Second-harmonic gain in nonlinear electron resonance heating

RESULT

A capacitive discharge has one active sheath in series with a bulk that has inertia and resistance. The sheath holds a mean charge Q₀, and its charge oscillates at the drive frequency ω with amplitude a. To leading order in a/Q₀, the powers dissipated in the bulk at 2ω and at ω have the ratio

P₂/P₁ = (a/(2Q₀))² · G

G = 1 / [(1 − 4ω²/ω₀²)² + (2νω/ω₀²)²]

Here ω₀ is the linear series resonance frequency and ν is the electron collision frequency. G is called the second-harmonic gain.

1. PREMISES AND CONVENTIONS

(a) The ions have the same uniform, constant density n in the sheath and in the bulk. The powered electrode has area A.

(b) The sheath has an instantaneous width s(t) and contains no electrons. The field is set to zero at its edge. The sheath never collapses, so s > 0 at all times.

(c) The bulk has a constant length l, and its displacement current is neglected. Electrons lose momentum at the constant rate ν through collisions, which are the only damping.

(d) The reactor is strongly asymmetric: the voltage across the grounded sheath is taken as constant.

(e) An rf source and a dc supply together impose a constant voltage plus a sinusoid at ω. They have zero impedance at every harmonic. The dc supply carries the constant ion current to the electrode.

Current is positive when it flows through the plasma towards the powered electrode. The elementary charge is e > 0, the electron mass is m and the vacuum permittivity is ε₀. A dash denotes a derivative. All amplitudes are peak values, not rms values.

2. THE SHEATH VOLTAGE IS QUADRATIC IN CHARGE

Let x be the distance from the sheath edge towards the electrode. Gauss's law with zero field at the edge gives E(x) = e n x/ε₀. Integration across the sheath gives its voltage, counted from edge to electrode:

V_s = e n s²/(2ε₀)

The ion charge in the sheath is Q = e n A s. Eliminating s gives

V_s = κQ², with κ = 1/(2ε₀ e n A²)

When the sheath widens, electrons move away from the electrode, which is a positive current towards it. The oscillating current is therefore dQ/dt. The ion current adds a constant.

3. THE BULK IS AN INDUCTOR AND A RESISTOR

The electron drift velocity u obeys

m du/dt = −eE − mνu

The current density is J = −e n u. Substituting u = −J/(e n) and solving for E gives

E = [m/(e²n)] (dJ/dt + νJ)

Multiplying by l, and writing the current as I = AJ, gives the bulk voltage

V_b = L (dI/dt + νI), with L = m l/(e² n A)

The bulk thus has inductance L and resistance R = νL.

4. THE CIRCUIT EQUATION

The voltages of bulk and sheath add up to the imposed voltage. The constant grounded-sheath voltage and the constant resistive drop of the ion current are absorbed into U₀:

L d²Q/dt² + νL dQ/dt + κQ² = U₀ + U₁ cos(ωt + θ)

Write Q = Q₀(1 + x), where Q₀ is the time average of Q in the periodic state. From here on x is this dimensionless charge, and its average is zero. The sheath term becomes

κQ² = κQ₀² (1 + 2x + x²)

The term linear in x defines the series resonance. The slope of V_s at Q₀ is 2κQ₀, so

ω₀² = 2κQ₀/L

With Q₀ = e n A s₀, where s₀ is the mean sheath width, this is

ω₀² = ω_p² s₀/l, with ω_p² = n e²/(ε₀m)

Now define τ = ωt, w = ω/ω₀ and γ = ν/ω₀. Dividing the circuit equation by 2κQ₀² gives

w² x″ + γw x′ + x + x²/2 = constant + F cos(τ + θ)

with F = U₁/(2κQ₀²).

5. HARMONIC BALANCE

Choose the time origin so that the fundamental part of x is δ cos τ, with δ = a/Q₀ > 0. Expand the periodic solution as

x = Re Σ Xₙ exp(inτ), n = 1, 2, 3, …, with X₁ = δ

Setting X₋ₙ equal to the complex conjugate of Xₙ, and X₀ = 0, lets the square be written as one sum. The complex amplitude of x² at harmonic n ≥ 1 is ½ Σ XₖXₙ₋ₖ, with k running over all integers.

The drive has no component at n ≥ 2. Balancing each of these harmonics gives

DₙXₙ + ¼ Σ XₖXₙ₋ₖ = 0, with Dₙ = 1 − n²w² + inγw

For ν > 0 the imaginary part of Dₙ is nonzero, so each equation can be solved for Xₙ. We follow the solution that vanishes with δ and expand it in powers of δ.

The orders follow by induction. In the equation for Xₙ, products with two positive indexes k and n − k contribute at order δⁿ. A product with one negative index has |k| + |n − k| > n and contributes at a higher order. Hence Xₙ is of order δⁿ.

For n = 2 the leading product is X₁² = δ². Therefore

X₂ = −δ²/(4D₂)

The same result follows directly from the leading nonlinear term:

½(δ cos τ)² = δ²/4 + (δ²/4) cos 2τ

The constant part changes the mean voltage. The part at 2τ drives the second harmonic through the linear response 1/D₂.

6. FROM CHARGE TO POWER

The charge amplitude at harmonic n is Q₀|Xₙ|. Differentiation in time multiplies it by nω, so the current amplitude is

Iₙ = nωQ₀|Xₙ|

The mean power in the bulk resistance at this harmonic is Pₙ = ½R Iₙ². Different harmonics are orthogonal over a period, so their mean powers add. The ratio is

P₂/P₁ = (2|X₂|/δ)² = 4|X₂|²/δ²

Inserting X₂ gives

P₂/P₁ = 4 · δ⁴/(16|D₂|²) / δ² = (δ/2)²/|D₂|²

Finally, D₂ = 1 − 4w² + 2iγw, so

|D₂|² = (1 − 4ω²/ω₀²)² + (2νω/ω₀²)²

With δ = a/Q₀ this is the stated result.

The power at 2ω comes from the rf source at ω. To see this, multiply the circuit equation by dQ/dt and average over a period. The inertial term and the sheath term are total derivatives of periodic functions and average to zero. The imposed oscillating voltage has a component at ω alone, so the source power at ω equals P₁ + P₂ + P₃ + …. The sheath transfers energy between harmonics and absorbs none of this power on average.

7. WHERE THE GAIN PEAKS

Keep ω₀, ν and a fixed and vary ω. With y = 4ω²/ω₀² the denominator is

|D₂|² = (1 − y)² + γ²y

Its derivative, −2(1 − y) + γ², vanishes at y = 1 − γ²/2. The second derivative is 2, so this is a minimum. For γ² < 2 it lies at a positive y, and

ω_peak = (ω₀/2) √(1 − γ²/2)

G_peak = 1/[γ²(1 − γ²/4)]

The peak therefore lies below ω₀/2 whenever ν > 0. In the opposite limit ω → 0, G tends to 1 and the ratio tends to (a/(2Q₀))².

8. THE NEXT CORRECTION

The next term in the second-harmonic balance couples X₃ back to the fundamental:

D₂X₂ + δ²/4 + δX₃/2 = 0

To the order needed, the third harmonic obeys

D₃X₃ + δX₂/2 = 0

Eliminating X₃ gives

X₂ = −(δ²/4) / [D₂ − δ²/(4D₃)]

The omitted terms change X₂ by a relative amount of order δ⁴. The leading formula thus requires δ² ≪ 4|D₂D₃|.

9. NUMERICAL ILLUSTRATION

Consider a strongly asymmetric argon-fed reactor at 5 mTorr, with a gas temperature of 300 K and a drive frequency of 60 MHz. The following are assumed parameters of the model:

- momentum-transfer rate coefficient K = 10⁻¹³ m³/s
- plasma density n = 2 × 10¹⁵ m⁻³
- mean sheath width s₀ = 5 mm
- bulk length l = 50 mm
- relative charge amplitude δ = a/Q₀ = 0.1

Step 1: collisions. The ideal-gas law gives the gas density n_g = p/(k_B T) = 1.61 × 10²⁰ m⁻³. The collision frequency is ν = n_g K = 1.61 × 10⁷ s⁻¹.

Step 2: resonance. The plasma frequency is ω_p = 2.52 × 10⁹ rad/s. The series resonance is ω₀ = ω_p √(s₀/l) = 7.98 × 10⁸ rad/s. The drive has ω = 3.77 × 10⁸ rad/s, so 2ω/ω₀ = 0.945. The second harmonic lies just below the series resonance.

Step 2 places the drive just below ω₀/2, and the plot shows the gain G around this frequency for gas pressures of 5, 20 and 80 mTorr, with the gas temperature, K, n, s₀ and l held at the values above. At the lowest pressure the gain has a narrow peak close to ω₀/2, and the drive lies on its lower flank. A higher pressure raises ν, which lowers and broadens the peak and shifts it further below ω₀/2.

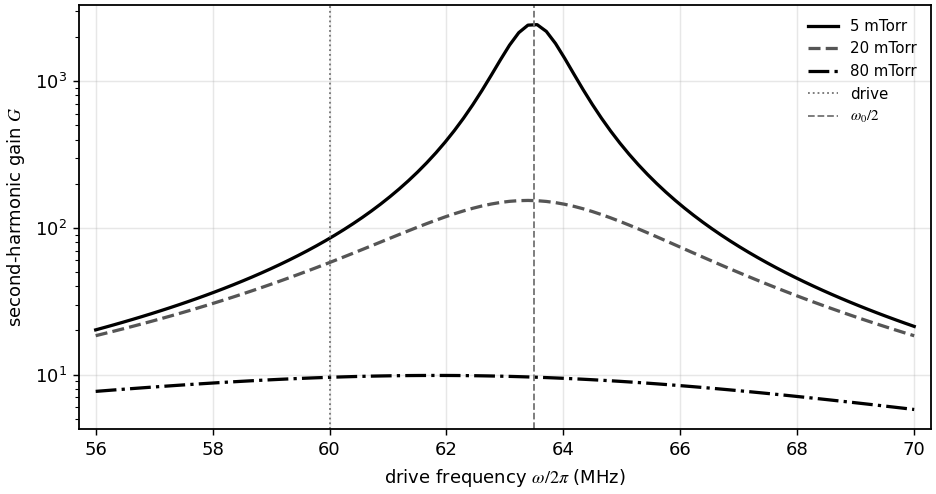

Step 3: gain. The two parts of D₂ are

1 − 4ω²/ω₀² = 0.107

2νω/ω₀² = 0.0191

They give G = 84.8.

Step 4: power ratio. The leading-order result is

P₂/P₁ = (δ/2)² G = 0.212

Step 5: check of the expansion. Including the correction of section 8 gives P₂/P₁ = 0.203, which is 4.4 per cent below the leading-order value. The sum of the first three relative charge amplitudes is 0.124. It is less than 1, so the sheath stays open in this three-harmonic solution.

Step 6: voltages. To leading order the mean sheath voltage is κQ₀² = e n s₀²/(2ε₀) = 452 V. The balance at n = 1 gives F = δ|D₁| to leading order, so the rf amplitude is U₁ = 2κQ₀² δ|D₁| = 70.3 V.

For this model reactor, the bulk power at the second harmonic is 21.2 per cent of the power at the fundamental to leading order. Without the resonant gain, that is with G = 1, it would be 0.250 per cent.